\paragraph{What crosses.} Let $L$ be the orbital angular momentum ($l=1$) of the valence states $X,Y,Z$, with $Z$ along $c$. Take electron energies with the common shift removed, $e_{xx}=e_{yy}$, no shear, tension positive, and $\Delta\equiv\Delta_{so}>0$. The quasi-cubic model at zone centre is
\begin{equation}
H=\delta L_z^2+\frac{\Delta}{3}\,\boldsymbol\sigma\cdot\mathbf L,\qquad \delta=\Delta_{cr}+D_3e_{zz}+2D_4e_{xx}.
\end{equation}
Six inputs enter through two energies, so every level is $\Delta$ times a function of $u=\delta/\Delta$. With $S=\sqrt{u^2-2u/3+1}$,
\begin{equation}
\frac{E_9}{\Delta}=u+\frac13,\qquad \frac{E_{7\pm}}{\Delta}=\frac{u-1/3\pm S}{2},\qquad \frac{G}{\Delta}\equiv\frac{E_9-E_{7+}}{\Delta}=\frac{u+1-S}{2}.
\end{equation}
$G=0$ requires $u+1=S$. Squaring gives $8u/3=0$, and $u=0$ satisfies the unsquared equation. The crossing is therefore at $\delta=0$ for every $\Delta>0$.

\paragraph{Both limits.} Expanding $S$ gives
\begin{equation}
\frac{G}{\Delta}\simeq\begin{cases}2/3-2/(9u), & u\to+\infty\\ 2u/3-2u^2/9, & |u|\ll1\\ u+1/3+2/(9u), & u\to-\infty.\end{cases}
\end{equation}
The straight-line asymptotes meet at $u=\pm1$, that is $|\delta|=\Delta$. At fixed $\delta$, the middle line is the large-$\Delta$ regime and the outer lines are the small-$\Delta$ regimes. At $\Delta=0$ the two levels coincide for all $\delta\ge0$, which is why $\Delta>0$ is needed.

\paragraph{Why the polarisation jumps.} Since $\partial H/\partial\delta=L_z^2=1-|Z\rangle\langle Z|$, the $Z$ weight of the upper $\Gamma_7$ level is
\begin{equation}
w=1-\frac{\partial E_{7+}}{\partial\delta}=\frac12\left(1-\frac{u-1/3}{S}\right),
\end{equation}
which falls with $u$ and equals $2/3$ at $u=0$. $\Gamma_9$ has none. For $\delta<0$ the top level thus has $w>2/3$ and favours light polarised along $c$. Its limits are $w\simeq2/(9u^2)$, $2/3-4u/9$ and $1-2/(9u^2)$, in the order above.

\paragraph{Temperature.} Assume Boltzmann holes, equal densities of states and equal dipole strengths along $X,Y,Z$. The $c$-polarised share of the dipole strength is
\begin{equation}
p=\frac{\mathrm{Tr}\,(|Z\rangle\langle Z|\,e^{H/k_BT})}{\mathrm{Tr}\,e^{H/k_BT}}=1-k_BT\,\frac{\partial}{\partial\delta}\ln\mathrm{Tr}\,e^{H/k_BT}.
\end{equation}
The logarithm is strictly convex in $\delta$, so $p$ falls with $\delta$. At $\delta=0$ cubic symmetry gives $p=1/3$, so heating does not move the switch. For $k_BT\gg|\delta|,\Delta$, $p\simeq1/3-2\delta/(9k_BT)$. For $k_BT\to0$, $p\simeq we^{-G/k_BT}$ if $\delta>0$ and $w(1-e^{-|G|/k_BT})$ if $\delta<0$. Define the crossover by $T_\times=|G|/k_B$.

\paragraph{Strain.} A $c$-plane layer with a free surface has $e_{zz}=-2re_{xx}$, $r=C_{13}/C_{33}$, hence
\begin{equation}
\delta=\Delta_{cr}-Ke_{xx},\qquad K=2(rD_3-D_4),\qquad e^*=\Delta_{cr}/K.
\end{equation}
For $|e_{xx}|\ll|e^*|$ the crystal field leads and $-Ke_{xx}$ corrects it; for $|e_{xx}|\gg|e^*|$ the roles swap. The switch is at $e_{xx}=e^*$, and $u=\pm1$ at $e^*\mp\Delta/K$.

\paragraph{A model AlGaN laser layer at $330$ nm.} Assumed parameters: $\Delta_{cr}=-40$ meV, $\Delta=20$ meV, $D_3=6$ eV, $D_4=-3$ eV, $r=0.25$, and a strained case $e_{xx}=-0.8\,\%$. Then $K=9$ eV, $e^*=-0.444\,\%$ and $\Delta/K=0.222\,\%$.

\begin{tabular}{lcc}
 & unstrained & strained\\
$\delta$ (meV) & $-40$ & $32$\\
$G$ (meV) & $-35.2$ & $10.2$\\
$w$ & $0.964$ & $0.0989$\\
$p$ at $300$ K & $0.692$ & $0.131$\\
$T_\times$ (K) & $408$ & $118$
\end{tabular}

Compression past $e^*$ turns this model's emission from $c$-polarised to in-plane. If the strained $\Gamma_9$ line lies at $\lambda=330$ nm and both lines start from the same conduction level, the upper $\Gamma_7$ line is shorter by $\lambda^2G/(hc+\lambda G)=0.894$ nm.

The curves of $p$ against strain cross at $e_{xx}=e^*$, where $p=1/3$: heating smooths the switch but does not move it. They show the model layer at three temperatures, with $\Delta_{cr}=-40$ meV, $\Delta=20$ meV and the assumed $D_3$, $D_4$ and $r$ held fixed.

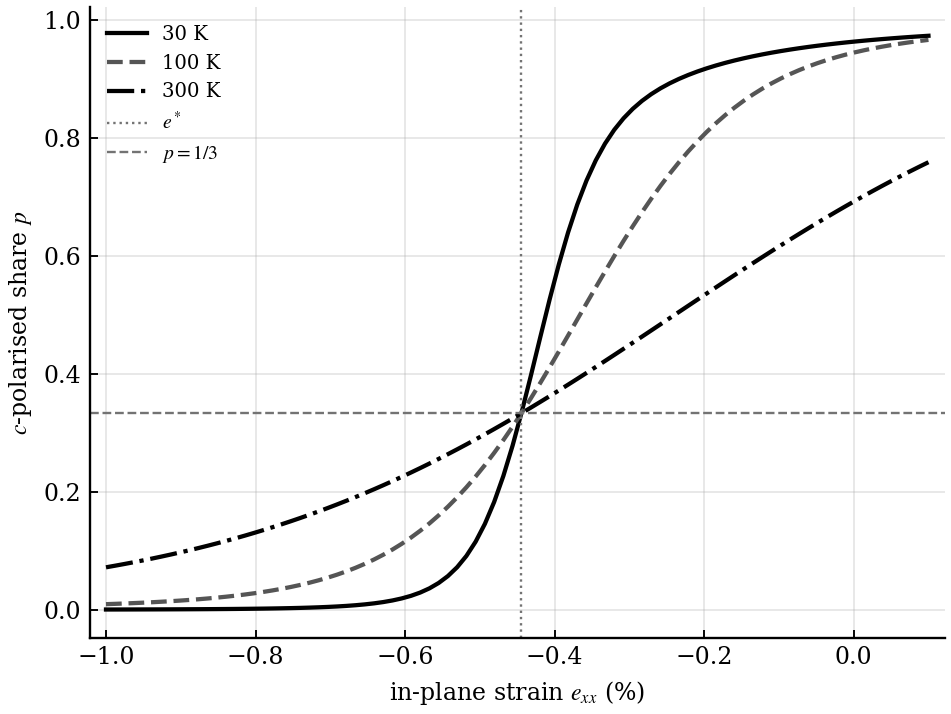

